# Energy straggling when the stopping power changes with energy

**Lecturer:** A beam of He ions enters a silicon layer at energy $E_0$. Let $x$ be the depth, $S(E)>0$ the mean energy loss per unit depth of an ion with energy $E$, and $W(E)$ the variance of the loss produced per unit depth at that energy. Let $V$ be the variance of the ion energies at one depth, and let a prime on $S$ or $W$ mean the derivative with respect to energy. For small fluctuations about the mean energy $E$,

$$\frac{dE}{dx}=-S(E),\qquad \frac{dV}{dx}=W(E)-2S'(E)\,V ,$$

and for a beam that starts with a single energy $E_0$,

$$V(E)=S(E)^2\int_E^{E_0}\frac{W(\varepsilon)}{S(\varepsilon)^3}\,d\varepsilon .$$

**Student:** I object to the second term already. Each thin slice of silicon adds its own variance, and variances of independent losses add. So I'd write $V=\int W\,dx$ and stop.

**Lecturer:** Your sum needs losses that are uncorrelated. The mean loss in a deep slice depends on the energy with which the ion arrives there, and that energy depends on the earlier losses. If $S$ is constant, the dependence of the mean loss vanishes, and the integral formula returns your sum, because $dx'=-d\varepsilon/S$ along the mean path, with $x'$ the depth at which the mean energy is $\varepsilon$, and the minus sign reverses the limits. For a varying $S$ we need a derivation, and I'll give two.

## First derivation: moments of the energy distribution

**Lecturer:** Let $w(E,T)\,dT\,dx$ be the probability that an ion of energy $E$ suffers a collision with energy loss between $T$ and $T+dT$ while it crosses $dx$. Then

$$S(E)=\int T\,w(E,T)\,dT,\qquad W(E)=\int T^2\,w(E,T)\,dT .$$

Take any smooth function $\phi(E)$ and average it over the beam at depth $x$. A collision changes $\phi(E)$ into $\phi(E-T)$, so

$$\frac{d\langle\phi\rangle}{dx}=\left\langle\int w(E,T)\,\big[\phi(E-T)-\phi(E)\big]\,dT\right\rangle .$$

**Student:** And then you choose $\phi$ to suit yourself.

**Lecturer:** I choose it twice. With $\phi=E$ the bracket is $-T$. With $\phi=E^2$ it is $-2ET+T^2$. Writing $m=\langle E\rangle$, we get

$$\frac{dm}{dx}=-\langle S\rangle,\qquad \frac{d\langle E^2\rangle}{dx}=-2\langle E\,S\rangle+\langle W\rangle .$$

Since $V=\langle E^2\rangle-m^2$,

$$\frac{dV}{dx}=\langle W\rangle-2\langle E\,S\rangle+2m\langle S\rangle=\langle W\rangle-2\big\langle (E-m)\,S(E)\big\rangle .$$

No assumption about the width of the beam has entered yet.

**Student:** But this isn't closed. To know $\langle S\rangle$ you need the whole distribution, and the mean of $S$ isn't $S$ at the mean.

**Lecturer:** That is where small fluctuations enter. The premise is that, across the spread of energies at one depth, $S$ and $W$ may each be replaced by their tangents at $m$:

$$S(E)=S(m)+S'(m)(E-m),\qquad W(E)=W(m)+W'(m)(E-m).$$

Now $\langle E-m\rangle=0$ and $\langle(E-m)^2\rangle=V$. Therefore

$$\langle S\rangle=S(m),\qquad \langle W\rangle=W(m),\qquad \langle(E-m)S\rangle=S'(m)V .$$

Insert these and rename $m$ as $E$. Both differential equations follow.

**Student:** Where does the factor 2 come from? A single slice acts on an ion once.

**Lecturer:** Leave out new fluctuations for a moment. A deviation $\delta$ from the mean energy then obeys $d\delta/dx=-S'\delta$. The variance is quadratic in $\delta$, so $d(\delta^2)/dx=2\delta\,d\delta/dx=-2S'\delta^2$. The slice acts once on $\delta$, and the square rule supplies the 2.

**Student:** Fine. Now solve it.

**Lecturer:** Use the mean energy as the variable. Since $dE/dx=-S$, we have $dV/dx=-S\,dV/dE$, and the variance equation becomes

$$\frac{dV}{dE}-\frac{2S'}{S}V=-\frac{W}{S}.$$

Divide by $S^2$. The left side is then a total derivative:

$$\frac{d}{dE}\left(\frac{V}{S^2}\right)=\frac{1}{S^2}\frac{dV}{dE}-\frac{2S'V}{S^3}=-\frac{W}{S^3}.$$

Integrate from $E$ to $E_0$, with $V(E_0)=0$ for the monoenergetic beam:

$$0-\frac{V(E)}{S(E)^2}=-\int_E^{E_0}\frac{W(\varepsilon)}{S(\varepsilon)^3}\,d\varepsilon .$$

Multiplying by $-S(E)^2$ gives the stated integral.

## Second derivation: carry each fluctuation to the exit

**Student:** I followed the algebra, but I can't see why a cube of $S$ should appear. Can you get it without a differential equation for $V$?

**Lecturer:** Yes. Follow a reference ion that loses energy at exactly the mean rate, $dE/dx=-S(E)$, from $E_0$ down to the exit energy $E$. Cut the layer into slices of thickness $h$. The reference ion enters slice $j$ with energy $\varepsilon_j$.

For a real ion, define the kick $\xi_j$ as the expected loss in slice $j$, given the energy at which the ion enters it, minus the actual loss. A positive kick leaves the ion with more energy than expected. Given the ion's history, the kick has mean zero. Its variance is the mean square loss minus the square of the mean loss. To first order in $h$ the former is $Wh$, while the latter is $(Sh)^2$ and so of second order. For small fluctuations we evaluate $W$ at the reference energy, so the variance of the kick is $W(\varepsilon_j)h$.

**Student:** You said a minute ago that later losses depend on earlier ones. Now you'll add variances after all.

**Lecturer:** I'll add variances of kicks, and kicks are uncorrelated. Take $i<j$. When the history up to slice $j$ is fixed, $\xi_i$ is a fixed number and $\xi_j$ still averages to zero. Hence $\langle\xi_i\xi_j\rangle=0$. The dependence you are worried about sits in how an early kick changes the later mean losses, and we compute that next.

**Student:** By integrating $d\delta/dx=-S'\delta$, I suppose.

**Lecturer:** We can compare two paths instead. An ion that starts at energy $\varepsilon$ and loses energy at the mean rate over a remaining depth $\ell$ arrives with an energy $E$ fixed by

$$\int_E^{\varepsilon}\frac{d\eta}{S(\eta)}=\ell .$$

Change the start by $d\varepsilon$ and keep $\ell$ fixed. The two ends of the integral must compensate:

$$\frac{d\varepsilon}{S(\varepsilon)}-\frac{dE}{S(E)}=0,\qquad\text{so}\qquad \frac{dE}{d\varepsilon}=\frac{S(E)}{S(\varepsilon)} .$$

A small kick made at energy $\varepsilon$ reaches the exit multiplied by $S(E)/S(\varepsilon)$.

**Student:** So a kick grows if the ion ends where the stopping power is larger.

**Lecturer:** Yes. To first order in the kicks, their effects add, and the deviation at the exit is

$$\delta=\sum_j\frac{S(E)}{S(\varepsilon_j)}\,\xi_j .$$

Square and average. The cross terms vanish, which leaves

$$V=\sum_j\frac{S(E)^2}{S(\varepsilon_j)^2}\,W(\varepsilon_j)\,h\;\longrightarrow\;\int_0^x\frac{S(E)^2}{S(\varepsilon)^2}\,W(\varepsilon)\,dx' .$$

On the reference path a depth step is $dx'=-d\varepsilon/S(\varepsilon)$. The energy runs from $E_0$ to $E$, and the minus sign reverses the limits:

$$V(E)=S(E)^2\int_E^{E_0}\frac{W(\varepsilon)}{S(\varepsilon)^3}\,d\varepsilon .$$

There is your cube. Two powers come from carrying a squared kick to the exit, and one comes from converting depth into energy.

**Student:** And the differential equation?

**Lecturer:** It now comes last. Call the integral $J$, so that $V=S^2J$ and $dJ/dE=-W/S^3$. Then

$$\frac{dV}{dx}=-S\frac{dV}{dE}=-S\left(2SS'J-\frac{W}{S}\right)=W-2S'V .$$

## A case that can be counted

**Student:** Both routes linearise something. I want a case in which the answer can be found by counting.

**Lecturer:** Take a toy ion whose energy consists of $K$ equal quanta $T_0$. Each remaining quantum is lost independently with probability $\beta\,dx$ in $dx$. An ion with energy $E$ has $E/T_0$ quanta, so collisions occur at the rate $\beta E/T_0$ per unit depth, and each removes $T_0$. Hence $S=\beta E$ and $W=\beta T_0E$.

A quantum survives to depth $x$ with probability $q=e^{-\beta x}$. The number of survivors is binomial, so the variance of the energy is $KT_0^2q(1-q)$. The transport formula gives

$$V=\beta^2E^2\int_E^{E_0}\frac{\beta T_0\varepsilon}{\beta^3\varepsilon^3}\,d\varepsilon
=T_0E^2\left(\frac1E-\frac1{E_0}\right)=T_0E\left(1-\frac{E}{E_0}\right).$$

With $E_0=KT_0$ and $E=qKT_0$, this is $KT_0^2q(1-q)$.

**Student:** The same expression, with no remainder?

**Lecturer:** None, because $S$ and $W$ are straight lines here and the tangents replace nothing. For $K=6$ and $\beta x=$ 0.7, the variance is 1.50 in units of $T_0^2$.

**Student:** But this $V$ goes back to zero at large depth. How can straggling shrink?

**Lecturer:** Here $S'=\beta>0$. An ion with more energy than the mean also loses energy faster, which pulls the distribution together. The variance equation reads

$$\frac{dV}{dx}=\beta T_0E-2\beta V=\beta T_0E\,(2q-1),$$

so $V$ falls once fewer than half of the quanta are expected to survive.

## He ions through a model silicon layer

**Student:** Then give me numbers for He at 2 MeV and a layer of 1 µm.

**Lecturer:** I'll use a model silicon layer with a power-law stopping power,

$$S(E)=S_0\left(\frac{E_0}{E}\right)^p ,$$

with assumed values $S_0=$ 250 keV/µm and $p=$ 0.5. I also take $W$ independent of energy, with the assumed value 70 keV²/µm. The results belong to this model.

Put $u=E/E_0$. The depth follows from the mean loss:

$$x=\int_E^{E_0}\frac{d\varepsilon}{S(\varepsilon)}=\frac{E_0}{(1+p)S_0}\left(1-u^{1+p}\right),
\qquad u=\left[1-\frac{(1+p)S_0x}{E_0}\right]^{1/(1+p)} .$$

The mean exit energy is 1.741 MeV, and the stopping power there is 268 keV/µm. The variance integral gives

$$V=\frac{WE_0}{(3p+1)S_0}\,u^{-2p}\left(1-u^{3p+1}\right).$$

So $V=$ 75.3 keV², and the standard deviation is $\sqrt V=$ 8.68 keV.

**Student:** My simple sum would be $Wx=$ 70 keV². The minus sign in the equation made me expect less than that, and you found more.

**Lecturer:** Look at the sign of $S'$. In this model

$$S'(E)=-\frac{pS(E)}{E}<0 ,$$

so $-2S'V$ is positive. An ion that has lost more than the mean has less energy, meets a larger stopping power and falls further behind. A small kick at the entrance arrives multiplied by $S(E)/S(E_0)=$ 1.072. The ratio of the full variance to your sum is 1.075.

**Student:** Can I check that ratio on the back of an envelope?

**Lecturer:** Start with $V=Wx$, put it into the term $-2S'V$, and use the entrance value $S'=-pS_0/E_0$. Then $dV/dx=W+2pS_0Wx/E_0$, and integration gives, through second order in $x$,

$$V=Wx\left(1+\frac{pS_0x}{E_0}\right).$$

This estimate is 74.4 keV². It lies between your sum and the full result.

The three variances start out together and separate with depth, with the full result rising fastest and your sum slowest. They are plotted against the depth $x$ in the model silicon, with $E_0=$ 2 MeV, $S_0=$ 250 keV/µm, $p=$ 0.5 and $W=$ 70 keV²/µm held fixed.

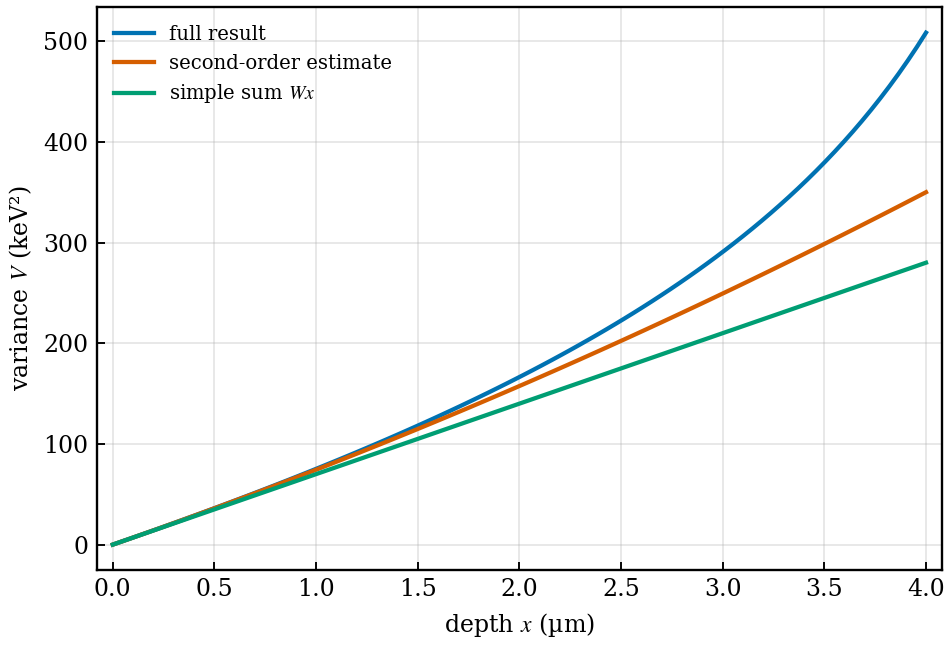

**Student:** And is the beam narrow enough for the tangent to $S$?

**Lecturer:** We can compute the first term dropped from the mean loss. The next term of the expansion of $S$ about the mean is $\tfrac12S''(E-m)^2$, with average $\tfrac12S''V$. For the power law $S''=p(p+1)S/E^2$, so relative to $S$ this term is

$$\frac{S''V}{2S}=\frac{p(p+1)V}{2E^2}.$$

At the exit it equals 9.3 × 10⁻⁶. For $W$ there is no such term, because the model's $W$ is constant.

## What each route assumes

**Student:** You gave two derivations. Do they share their assumptions?

**Lecturer:** They share the following physical premises:

- The depth equals the length of the path, so changes of direction are left out.
- The statistics of the next loss depend on the ion's present energy and on nothing else in its history.
- $S$ is positive and differentiable between $E$ and $E_0$, and $W$ is finite and smooth there.
- The layer is uniform, so $S$ and $W$ don't depend on depth separately.

**Student:** And what belongs to the first route?

**Lecturer:** It assumes separate collisions described by the rate $w(E,T)$. It then replaces $S$ and $W$ by their tangents across the energy distribution at each depth. That closes the equations for the mean and the variance. No Gaussian shape is assumed.

The single starting energy enters at the last integration. If the incoming beam has a small variance $V_0$ instead, the same integration gives

$$V(E)=S(E)^2\left[\frac{V_0}{S(E_0)^2}+\int_E^{E_0}\frac{W(\varepsilon)}{S(\varepsilon)^3}\,d\varepsilon\right].$$

**Student:** And the second?

**Lecturer:** It assumes that the exit energy responds linearly to each kick and that the effects of different kicks add. It evaluates the variance of each kick on the reference path. From the loss statistics it takes two properties of a thin slice: the kick has mean zero for every history, and its variance is $Wh$ to first order in $h$. The detailed collision rate $w(E,T)$ isn't needed once these two properties are given.

**Student:** So the first route approximates the functions $S$ and $W$ across the beam, and the second approximates the path of each ion.

**Lecturer:** Yes. The first obtains the differential equation and integrates it. The second obtains the integral and differentiates it. Under their stated premises, both give the same variance.